# Wall-temperature profile of a heated viscous foreline

**Student:** A foreline carries ammonia and hydrogen bromide from an etch chamber to the pump, and ammonium bromide must not settle on its wall. I would heat the whole pipe to one temperature. Why should the requirement depend on position?

**Lecturer:** Because the pressure does. The solid forms from gases, so its stability depends on their partial pressures, and these fall towards the pump. We need two results: the pressure $p(x)$ along the pipe, and the lowest wall temperature that keeps the salt off at that pressure.

Let $x$ run from the upstream end, $x=0$, to the pump end, $x=L$. The absolute pressures there are $p_1$ and $p_2$, with $p_1>p_2$. The pipe is straight and round, with radius $a$. The premises for the flow are:

1. The flow is steady, laminar and viscous, with no slip at the wall and negligible inertia.
2. The gas is ideal, and its viscosity $\mu$ does not depend on pressure.
3. Pressure, density and composition are uniform over each cross-section.
4. The gas has one mean temperature $T_g$ along the pipe.
5. No gas enters or leaves through the side, and no reaction changes the composition.

## The pressure along the pipe

**Student:** For a liquid the pressure falls linearly. Why not here?

**Lecturer:** The local law is the same, but the gas expands. Take a cylinder of gas of radius $r$ and length $dx$. The pressure force $\pi r^2(-dp/dx)\,dx$ balances the viscous drag on its side:

$$
\pi r^2\left(-\frac{dp}{dx}\right)=2\pi r\,\mu\left(-\frac{du}{dr}\right).
$$

Hence $du/dr=-(r/2\mu)(-dp/dx)$. Integration with $u(a)=0$ gives

$$
u(r)=\frac{a^2-r^2}{4\mu}\left(-\frac{dp}{dx}\right).
$$

The volume flow through the section follows:

$$
\dot V=\int_0^a 2\pi r\,u\,dr=\frac{\pi a^4}{8\mu}\left(-\frac{dp}{dx}\right).
$$

For a liquid of constant density, $\dot V$ is the same everywhere, so the gradient is constant. For our gas the conserved quantity is the molar flow $\dot n$. With the molar density $p/(RT_g)$,

$$
\dot n=\frac{p}{RT_g}\,\dot V=-\frac{\pi a^4}{8\mu RT_g}\,p\,\frac{dp}{dx}.
$$

Since $\dot n$, $\mu$ and $T_g$ are constant, so is $p\,dp/dx=\tfrac12\,d(p^2)/dx$. Thus $p^2$ is linear in $x$, and the two end pressures fix the line:

$$
p(x)^2=p_1^2-(p_1^2-p_2^2)\frac{x}{L}.
\tag{1}
$$

The flow itself is

$$
\dot n=\frac{\pi a^4(p_1^2-p_2^2)}{16\,\mu RT_gL}.
\tag{2}
$$

**Student:** The viscosity and the radius have vanished from (1).

**Lecturer:** They set how much gas flows between the given end pressures. They do not set the shape of the pressure curve.

## When the salt cannot grow

**Student:** Now the chemistry. Is there one sublimation temperature I can look up?

**Lecturer:** No single temperature suffices, because the gases' partial pressures enter. Let one mole of solid give $n_i$ moles of each gas $i$, with $n=\sum_i n_i$. For our salt,

$$
\mathrm{NH_4Br(s)}\rightleftharpoons \mathrm{NH_3(g)}+\mathrm{HBr(g)},
\qquad n=2.
$$

Write $y_i$ for the mole fractions and $p^\circ$ for the standard pressure. The solid is pure, and its chemical potential is taken at its standard value. Each ideal gas has the chemical potential $\mu_i^\circ(T)+RT\ln(y_ip/p^\circ)$. The Gibbs energy of the forward reaction is therefore

$$
\Delta G=\Delta H^\circ-T\Delta S^\circ+RT\sum_i n_i\ln\frac{y_ip}{p^\circ}.
$$

Here $\Delta H^\circ>0$ and $\Delta S^\circ$ belong to one mole of solid turning into gas, and we take both as constant over the temperature range. Splitting the logarithm gives

$$
\sum_i n_i\ln\frac{y_ip}{p^\circ}=n\ln\frac{p}{p^\circ}+\sum_i n_i\ln y_i .
$$

So $\Delta G=\Delta H^\circ-T\,B(x)$, with

$$
B(x)=\Delta S^\circ-nR\ln\frac{p(x)}{p^\circ}-R\sum_i n_i\ln y_i .
$$

Growth of the solid is ruled out when the forward reaction, from solid to gas, lowers the Gibbs energy: $\Delta G<0$. For $B>0$ we may divide by $B$ and keep the direction of the inequality:

$$
T(x)>T_{\min}(x)=\frac{\Delta H^\circ}{\Delta S^\circ-nR\ln\dfrac{p(x)}{p^\circ}-R\sum_i n_i\ln y_i}.
\tag{3}
$$

If $B\le0$, then $\Delta G>0$ at every positive temperature, and this model offers no wall temperature that works.

**Student:** Which temperature is $T$ in (3)? You already have a gas temperature.

**Lecturer:** It is the wall temperature. The solid would sit on the wall, and the gas touching it has the wall's temperature. The partial pressures $y_ip$ are those of the whole section, by premise 3. The mean gas temperature $T_g$ entered the flow calculation, where it cancelled from (1).

**Student:** And why may I use the same $y_i$ all along the pipe?

**Lecturer:** Premise 5 excludes side flows and reactions. If (3) holds everywhere, no salt is deposited either, so nothing removes ammonia or hydrogen bromide from the stream. On a clean wall the inlet composition therefore persists to the pump.

## Which end must be hottest?

**Student:** My instinct says the pump end. The gas has had the longest time to deposit something there.

**Lecturer:** Time does not appear in (3); the local pressure does. Differentiate $T_{\min}=\Delta H^\circ/B$:

$$
\frac{dT_{\min}}{dx}=-\frac{\Delta H^\circ}{B^2}\frac{dB}{dx}
=\frac{nR\,T_{\min}^2}{\Delta H^\circ}\,\frac1p\frac{dp}{dx}.
$$

The last step used $dB/dx=-(nR/p)\,dp/dx$ and $1/B=T_{\min}/\Delta H^\circ$. From (1), $dp/dx=-(p_1^2-p_2^2)/(2Lp)$, so

$$
\frac{dT_{\min}}{dx}=-\frac{nR\,T_{\min}^2\,(p_1^2-p_2^2)}{2L\,\Delta H^\circ\,p^2}<0.
\tag{4}
$$

The requirement falls from the upstream end to the pump. The upstream end needs the hottest wall.

**Student:** Then I compute the two end temperatures and let the heater follow a straight ramp between them.

**Lecturer:** Test the curvature first. The magnitude of the slope in (4) is a constant times $T_{\min}^2/p^2$. Its logarithmic derivative is

$$
\frac{2}{T_{\min}}\frac{dT_{\min}}{dx}-\frac2p\frac{dp}{dx}
=\frac2p\left(-\frac{dp}{dx}\right)\left(1-\frac{nRT_{\min}}{\Delta H^\circ}\right).
$$

When $nRT_{\min}<\Delta H^\circ$, this is positive: the downward slope steepens towards the pump. The curve $T_{\min}(x)$ is then concave and lies above the chord joining its ends. Your straight ramp is too cold everywhere between them.

**Student:** So one uniform temperature was not foolish.

**Lecturer:** It is sufficient if it exceeds $T_{\min}(0)$, because that is the largest requirement. The profile tells you how much lower the wall may be farther down.

## The temperature objection

**Student:** I still see a contradiction. You assumed a uniform gas temperature, and then you prescribed a wall that is hotter upstream. If the gas follows the wall, (1) is no longer exact.

**Lecturer:** Correct, so let us drop premise 4 and find the direction of the error. With a local gas temperature $T_g(x)$, conservation of $\dot n$ reads

$$
p\frac{dp}{dx}=-\frac{8R\dot n}{\pi a^4}\,w(x),\qquad w(x)=\mu(T_g)\,T_g .
$$

Integrate from the upstream end and eliminate $\dot n$ with the known pressure at $L$:

$$
p(x)^2=p_1^2-(p_1^2-p_2^2)F(x),\qquad
F(x)=\frac{\int_0^x w\,dx'}{\int_0^L w\,dx'} .
\tag{5}
$$

Let the gas take the local wall temperature, and let $\mu\propto T_g^s$ with $s>0$. Then $w\propto T_g^{1+s}$ falls along the pipe, as the wall temperature does. Every value of $w$ before $x$ is at least as large as every value after $x$. The mean of $w$ over $[0,x]$ is therefore no smaller than its mean over $[0,L]$, which says $F(x)\ge x/L$.

By (5), the true pressure is then no higher than (1) states. A lower pressure means a lower requirement in (3). A wall set by (1) and (3) is on the safe side.

**Student:** And if cold gas enters and warms up on its way?

**Lecturer:** If $w$ rises along the pipe, the same argument gives $F(x)\le x/L$. The pressure between the ends is then no lower than (1), and the error has the unsafe direction. Formula (5) with the actual gas temperature replaces (1) in that case.

## Two checks on the flow premises

**Student:** The gas speeds up as it expands. You also ignored the force needed to accelerate it.

**Lecturer:** We can compute its share. Let $\bar u$ be the mean speed, $\rho$ the density and $M$ the mean molar mass. For the parabolic profile, the mean of $u^2$ is $\tfrac43\bar u^2$. At uniform $T_g$ the momentum balance per unit volume is

$$
\frac{d}{dx}\left(\frac43\rho\bar u^2\right)=-\frac{dp}{dx}-\frac{8\mu\bar u}{a^2}.
$$

Mass conservation keeps $\rho\bar u$ constant, and $\bar u\propto1/p$. The left side is thus $\varepsilon(-dp/dx)$, with

$$
\varepsilon=\frac43\frac{\rho\bar u^2}{p}=\frac{4M\bar u^2}{3RT_g}.
$$

So $\varepsilon$ is the fraction of the pressure gradient spent on acceleration. It varies as $1/p^2$ and is largest at the pump end.

**Student:** And slip at the wall, since the pressure is low?

**Lecturer:** Take a slip speed $\lambda\,|du/dr|$ at the wall, with the mean free path defined by $\lambda=(\mu/p)\sqrt{\pi RT_g/(2M)}$. The slip speed is $\lambda a(-dp/dx)/(2\mu)$. The mean speed without slip is $a^2(-dp/dx)/(8\mu)$. Their ratio is

$$
\sigma=\frac{4\lambda}{a},
$$

which is the fractional increase of the flow at a given gradient. It varies as $1/p$ and is also largest at the pump end.

## A narrow etch foreline

**Student:** Let us put numbers on it.

**Lecturer:** The foreline has an inner diameter of 25 mm and a length of 10 m. The pressures are 400 Pa upstream and 150 Pa at the pump end. The gas contains a mole fraction of 0.01 ammonia and 0.02 hydrogen bromide. The standard pressure is 100000 Pa.

For the salt we use a model with the stoichiometry of NH₄Br, an assumed $\Delta H^\circ$ of 180 kJ/mol and an assumed $\Delta S^\circ$ of 280 J/(mol K). The temperatures below belong to this model.

At the upstream end the denominator of (3) is 443 J/(mol K), which gives $T_{\min}(0)$ = 406.7 K. The same two steps, first (1) and then (3), give the other rows:

| $x$ (m) | $p$ (Pa) | $T_{\min}$ (K) |
|---|---|---|
| 0 | 400 | 406.7 |
| 2.50 | 354 | 404.8 |
| 5 | 302 | 402.4 |
| 7.50 | 238 | 398.9 |
| 10 | 150 | 392.2 |

**Student:** The requirement drops by 14.5 K in all. What would my straight ramp have done?

**Lecturer:** Halfway along, it would give 399.4 K, which is 3.0 K below the requirement. In this model, salt growth is thermodynamically favoured there.

The curvature test that followed (4) can be seen by plotting the requirement from (1) and (3) along this foreline together with your ramp, with the end pressures held at 400 Pa and 150 Pa and the composition and salt data as above. The two lines meet only at the ends. Between them the ramp lies below the requirement, which falls more and more steeply towards the pump.

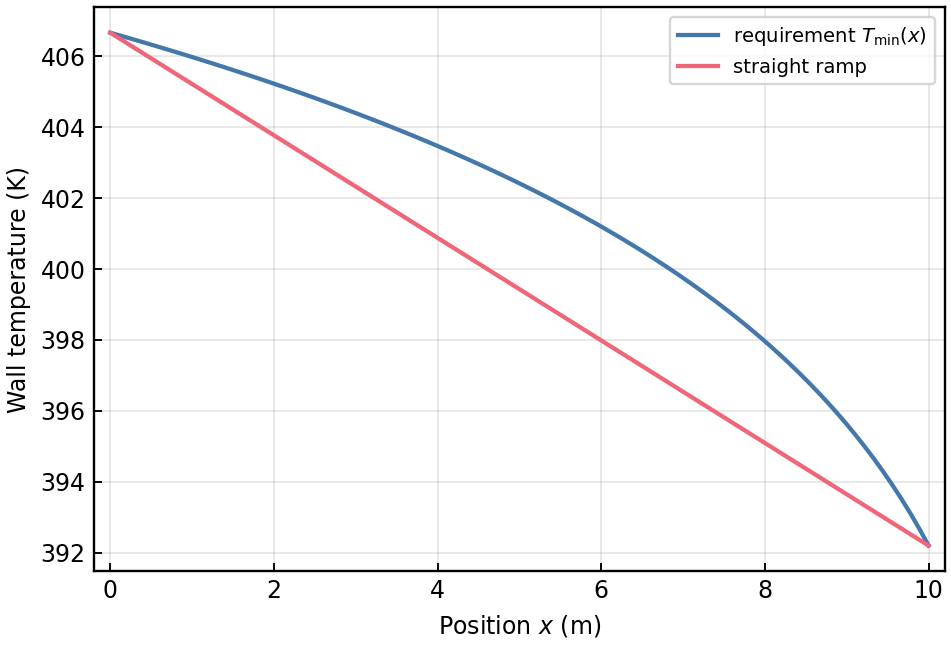

**Student:** And my objection about the gas following the wall?

**Lecturer:** Take an assumed viscosity exponent $s$ of 0.7 and set the wall to the tabulated profile. Then (5) gives $F(L/2)$ = 0.5067, which exceeds one half. The requirement at the middle becomes 0.076 K lower than the table says, so the table errs on the safe side.

**Student:** That leaves laminar flow, inertia and slip.

**Lecturer:** For these checks we set $T_g$ to the mean of the two end requirements, 399 K. The model gas has an assumed viscosity of 2.2 × 10⁻⁵ Pa s and an assumed mean molar mass of 28 g/mol. Equation (2) gives a flow of 0.902 mmol/s, hence a mean speed of 40.7 m/s at the pump end.

The Reynolds number $2a\rho\bar u/\mu$ is 58.5, below the assumed laminar limit of 2000. At the pump end, acceleration takes $\varepsilon$ = 1.86 % of the pressure gradient, and slip adds $\sigma$ = 2.03 % to the flow. Both stay below the tolerance of 5 % that we set for neglecting them.

**Student:** So the heater needs its highest setting upstream, above 406.7 K, and the setting may fall towards the pump along the concave curve, slowly at first and faster near the end.

**Lecturer:** Yes. For this model line, the wall must stay above the curve at every point, and above 392.2 K at the pump end.